Lebowitz–Percus–Verlet conversion of fluctuations between ensembles

1. Conventions and premises

N classical point particles in a fixed volume V have the Hamiltonian H = K + U. The kinetic energy K is quadratic in the momentum components, and the potential energy U depends on the positions alone. The total momentum is not constrained. Boltzmann's constant is k, β = 1/(kT), dΓ is the phase-space element and δ_D is Dirac's delta function. Observables A and B are phase-space functions that contain neither T nor E as a parameter.

The microcanonical (NVE) and canonical (NVT) averages are

⟨A⟩_E = ∫dΓ A δ_D(E − H)/Ω(E),  Ω(E) = ∫dΓ δ_D(E − H),
⟨A⟩_T = ∫dΓ A e^(−βH)/Z(β),  Z(β) = ∫dΓ e^(−βH).

Inside a bracket, δA is the deviation of A from its mean in that ensemble. Abbreviate

a(E) = ⟨A⟩_E,  b(E) = ⟨B⟩_E,  g(E) = ⟨δA δB⟩_E,
A_T = ⟨A⟩_T,  E_T = ⟨H⟩_T,  C_V = ∂E_T/∂T.

Derivatives with respect to T, β or energy are taken at fixed N and V. The ensembles are compared at E = E_T, which defines the T in every microcanonical formula. Order symbols refer to N → ∞ at fixed T and N/V.

P1. The energy cumulants κ_j = (−∂/∂β)^j ln Z are O(N) for j ≤ 6, and κ₂/N tends to a positive limit.

P2. A and B are extensive, with smooth microcanonical averages. In a window |E − E_T| ≤ ηN, with η > 0 fixed, the j-th energy derivatives of a and b (j ≤ 4) and of g (j ≤ 2) are uniformly O(N^(1−j)).

P3. The contribution of energies outside this window to each canonical average below falls faster than any power of 1/N.

2. Canonical derivatives are covariances

Put ε = H − E_T. The definition of the cumulants and ∂/∂β = −kT² ∂/∂T give

∂E_T/∂β = −κ₂,  ∂²E_T/∂β² = κ₃,  κ₂ = kT²C_V.  (1)

A central moment μ_j = ⟨ε^j⟩_T is a sum of products of cumulants whose orders are at least 2 and add up to j. Hence μ₂ = κ₂, μ₃ = κ₃ and μ₄ = κ₄ + 3κ₂². By P1, μ₄ and μ₅ are O(N²) and μ₆ is O(N³).

The weight f = e^(−βH)/Z obeys ∂f/∂β = −εf. Since ∂ε/∂β = κ₂, it also obeys ∂²f/∂β² = (ε² − κ₂)f. Multiply by A and integrate over phase space:

∂A_T/∂β = −⟨δA ε⟩_T,  ∂²A_T/∂β² = ⟨δA ε²⟩_T.  (2)

Because κ₂ > 0, E_T increases with T, and A_T can be regarded as a function of E_T. Denote its derivatives by A_T′ and A_T″; then A_T′ = (∂A_T/∂T)/C_V. The chain rule and (1) turn (2) into

⟨δA ε⟩_T = A_T′κ₂,  ⟨δA ε²⟩_T = A_T″κ₂² + A_T′κ₃.  (3)

3. The canonical ensemble as a mixture of energy shells

Insert 1 = ∫dE δ_D(E − H) into the canonical average. For a function φ of the energy,

⟨A φ(H)⟩_T = ∫dE p(E) a(E) φ(E),  p(E) = Ω(E)e^(−βE)/Z.  (4)

So A may be replaced by a(H) when it is averaged together with a function of H. In particular, δA in (3) may be replaced by δa = a(H) − A_T.

Apply (4) with φ = 1 to the product AB, whose shell average is g + ab. Subtracting A_T B_T leaves

⟨δA δB⟩_T = ⟨g(H)⟩_T + ⟨δa δb⟩_T.  (5)

The first term is the covariance within a shell, averaged over shells. The second is the covariance of the shell means.

4. Conversion of means

By P3 the averages can be restricted to the window. There Taylor's theorem and P2 give

a(H) = a + a′ε + (1/2)a″ε² + (1/6)a‴ε³ + O(ε⁴/N³),  (6)

with a and its derivatives evaluated at E_T. On averaging, the linear term vanishes. The cubic term is of order κ₃/N² and the remainder of order μ₄/N³; both are O(1/N). Thus

A_T = a + (1/2)a″κ₂ + O(1/N).  (7)

To express a′ and a″ by canonical quantities, subtract from (6) its own average, multiply by ε or ε², and average again:

⟨δa ε⟩_T = a′κ₂ + (1/2)a″κ₃ + (1/6)a‴μ₄ + O(N^(−1/2))
= a′κ₂ + O(1),

⟨δa ε²⟩_T = a′κ₃ + (1/2)a″(κ₄ + 2κ₂²) + (1/6)a‴(μ₅ − κ₂κ₃) + O(1)
= a′κ₃ + a″κ₂² + O(1).

The first remainder uses the Cauchy–Schwarz bound ⟨|ε|⁵⟩_T ≤ (μ₄μ₆)^(1/2), and the second uses μ₆ = O(N³). Compare with (3) and divide by κ₂ and κ₂², which grow as N and N². The first comparison, and then the second, give

a′ = A_T′ + O(1/N),  a″ = A_T″ + O(1/N²).  (8)

Insert (8) and (1) into (7) and solve for a:

⟨A⟩_E = A_T − (1/2)kT²C_V d²A_T/dE_T² + O(1/N).  (9)

The means are O(N), and they differ between the ensembles by O(1).

5. Conversion of fluctuations

Expand g(H) about E_T. The linear term averages to zero and g″ = O(1/N), so

⟨g(H)⟩_T = g(E_T) + O(κ₂/N) = g(E_T) + O(1).

For the second term of (5), split δa into a part proportional to ε and a residual:

δa = A_T′ε + r_A,  δb = B_T′ε + r_B.

By (3), ⟨r_A ε⟩_T = ⟨r_B ε⟩_T = 0, so the cross terms drop out:

⟨δa δb⟩_T = A_T′B_T′κ₂ + ⟨r_A r_B⟩_T.  (10)

Taylor's theorem to first order gives r_A = (a′ − A_T′)ε + O((ε² + κ₂)/N). With (8), the mean square of the first part is O(1/N). That of the second is O(μ₄/N²) = O(1). The same holds for r_B, so ⟨r_A r_B⟩_T = O(1) by the Cauchy–Schwarz inequality.

Equation (5) now reads ⟨δA δB⟩_T = g(E_T) + A_T′B_T′κ₂ + O(1). Substituting κ₂ = kT²C_V and A_T′ = (∂A_T/∂T)/C_V gives the Lebowitz–Percus–Verlet formula:

⟨δA δB⟩_E = ⟨δA δB⟩_T − (kT²/C_V)(∂A_T/∂T)(∂B_T/∂T) + O(1).  (11)

The subtracted term is O(N), the same order as the covariances. For A = B it is non-negative, so fixing the energy cannot raise a variance at order N. For B = H, equation (2) gives ⟨δA δH⟩_T = kT² ∂A_T/∂T. The two terms of (11) then cancel, in agreement with δH = 0 on a shell.

6. Kinetic energy, potential energy and pressure

Take P2 and P3 to hold for K, U and PV, with P defined below. The canonical weight factorises, Z = Z_K Z_U, so momenta and positions are independent. The Gaussian momentum integrals, three per particle, give Z_K ∝ β^(−n), with n = (3/2)N. Differentiation with respect to β yields

K_T = nkT,  ⟨K²⟩_T = n(n + 1)(kT)²,  ⟨δK²⟩_T = n(kT)².  (12)

Write C_V = C_K + C_U, with C_K = nk and C_U = ∂U_T/∂T. Independence and (2) give ⟨δU²⟩_T = ⟨δU ε⟩_T = kT²C_U. Formula (11) with A = B = K gives kT²(C_K − C_K²/C_V), and with A = B = U it gives kT²(C_U − C_U²/C_V). Both equal kT²C_K C_U/C_V, as δU = −δK on a shell requires:

⟨δK²⟩_E = ⟨δU²⟩_E = (3/2)N(kT)²[1 − 3Nk/(2C_V)] + O(1).  (13)

Define the instantaneous pressure as P = (2/3)K/V − ∂U/∂V, with the derivative taken at fixed positions in units of the box edge. In these scaled positions Z_U is V^N times an integral of e^(−βU) over a fixed domain, so P_T = kT ∂ln Z/∂V, the thermodynamic pressure. Let γ_V = ∂P_T/∂T. The term ∂U/∂V is independent of K in the canonical ensemble, hence

⟨δP δK⟩_T = (2/3)⟨δK²⟩_T/V = N(kT)²/V.  (14)

Apply (11) to A = PV and B = K, and divide by V. The subtracted term is kT²γ_V nk/C_V, so

⟨δP δK⟩_E = N(kT)²[1/V − 3γ_V/(2C_V)] + O(1/N).  (15)

For the mean kinetic energy, K_T′ = nk/C_V and K_T″ = −nk(∂C_V/∂T)/C_V³. Equation (9) becomes

⟨K⟩_E − K_T = (3/4)N(kT)²(∂C_V/∂T)/C_V² + O(1/N).  (16)

Finally, let R = ⟨δK²⟩_E/[n(kT)²]. At leading order (13) says R = C_U/C_V, which can be solved for the heat capacity:

C_V = C_K/(1 − R),  d ln C_V/d ln R = R/(1 − R) = C_U/C_K.  (17)

To first order, a relative error in R is therefore multiplied by C_U/C_K in the heat capacity obtained from it.

7. A check in closed form

Let the configurational density of states be proportional to U^(m−1) for U > 0, with m proportional to N. Then Z_U ∝ β^(−m), C_U = mk and E_T = (n + m)kT. The kinetic density of states is proportional to K^(n−1). On a shell, K therefore has a distribution proportional to K^(n−1)(E − K)^(m−1). Euler's beta integral gives

⟨K⟩_E = nE/(n + m),  ⟨K²⟩_E = n(n + 1)E²/[(n + m)(n + m + 1)].

At E = E_T the variance is (kT)²nm/(n + m + 1). Formula (13) gives (kT)²nm/(n + m), and the difference is O(1), as stated.

For the extensive observable A = K²/N, the shift ⟨A⟩_E − A_T is −n(n + 1)(kT)²/[N(n + m + 1)]. Formula (9) gives the same expression with n + m in place of n + m + 1. The difference is O(1/N), as stated.

8. Numerical illustration: a methane model near its critical point

Represent each molecule by one point particle, without rotation or vibration. The model has an assumed critical temperature T_c = 190 K and is held at its assumed critical density N/V = 6 nm⁻³. For T > T_c put t = 1 − T_c/T = 1 − βkT_c. On this isochore assume

ln Z_U = ND t^(2−α)/[(1 − α)(2 − α)] + constant,  P_T = P_c + γ_V(T − T_c),  (18)

with assumed values D = 2, α = 0.11 and γ_V = 0.15 MPa/K. The constant P_c drops out of the covariances. All numbers below belong to this model.

From U_T = −∂ln Z_U/∂β and ∂t/∂T = T_c/T²,

U_T = NkT_c D t^(1−α)/(1 − α),
C_U = NkD(T_c/T)² t^(−α),
T ∂C_V/∂T = −C_U[2 + αT_c/(T − T_c)].  (19)

At fixed T > T_c every cumulant is finite and proportional to N, so P1 holds; P2 and P3 are taken as premises. At T_c the ratio C_V/N diverges, which P1 excludes.

The microcanonical averages of this model can also be evaluated without expanding in 1/N. By (4), Z A_T is the two-sided Laplace transform of Ω(E)a(E), and Z is that of Ω(E). Invert both along the line of complex inverse temperatures β(1 + iy), with y real. On this line Re t > 0, and the principal power in (18) is analytic. Define

w(y) = e^(iyβE) Z(β(1 + iy))/Z(β),
I_j = ∫dy w(y)(1 + iy)^(−j) / ∫dy w(y),

with both integrals over the real axis. A term (kT)^j in a canonical mean then becomes (kT)^j I_j in the microcanonical mean. Apply this rule to (12), to P_T in (18), and to ⟨PK⟩_T = P_T nkT + N(kT)²/V, which follows from (14):

⟨K⟩_E = nkT I₁,
⟨δK²⟩_E = (kT)²[n(n + 1)I₂ − n²I₁²],
⟨δP δK⟩_E = (kT)²[(N/V)I₂ + (nγ_V/k)(I₂ − I₁²)].  (20)

Take N = 100000 and T = 192 K. Then t = 0.0104, and (19) gives C_V/(Nk) = 4.736, which is 3.16 times the kinetic part. The other inputs to (15) and (16) are Vγ_V/(Nk) = 1.811 and (T/(Nk)) ∂C_V/∂T = −40.29. The table compares the canonical values, the converted values from (13), (15) and (16), and the values from numerical integration of (20) at E = E_T.

Quantity | NVT | NVE, converted | NVE, integrated
⟨δK²⟩/[N(kT)²] | 3/2 | 1.0249 | 1.0246
⟨δU²⟩/[N(kT)²] | 3.2358 | 1.0249 | 1.0246
V⟨δP δK⟩/[N(kT)²] | 1 | 0.4265 | 0.4261
(⟨K⟩ − K_T)/(kT) | 0 | -1.347 | -1.337

Conversion and integration differ by 0.032 % for the variance, 0.088 % for the pressure covariance and 0.75 % for the shift of the mean.

Fixing the energy leaves the fraction R = 0.683 of the canonical variance of K and the fraction C_K/C_V = 0.317 of the canonical variance of U. By (17), a relative error in R is multiplied by 2.16 in C_V.

If T approaches T_c after the limit N → ∞ has been taken, C_U/N diverges as t^(−α). The canonical variance of U per particle and the error factor C_U/C_K diverge with it. By (13), R tends to 1 and the microcanonical variance of U per particle tends to the finite value (3/2)(kT_c)².

The reduced temperature t runs along a logarithmic axis in the figure, which shows the variances of K and U from (12), (13) and (19) in the limit N → ∞, on the critical isochore with D = 2 and α = 0.11. As t decreases, the canonical variance of U, in units of N(kT)², grows without bound. The common microcanonical variance of K and U stays below both canonical variances and rises only slowly towards 3/2, the canonical value for K.

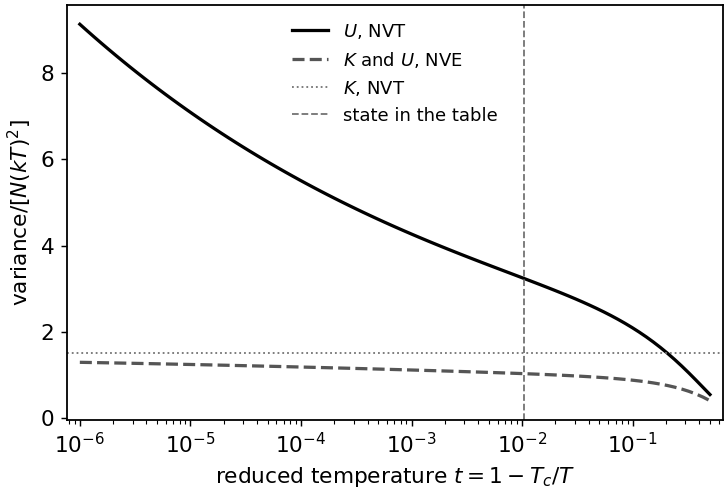

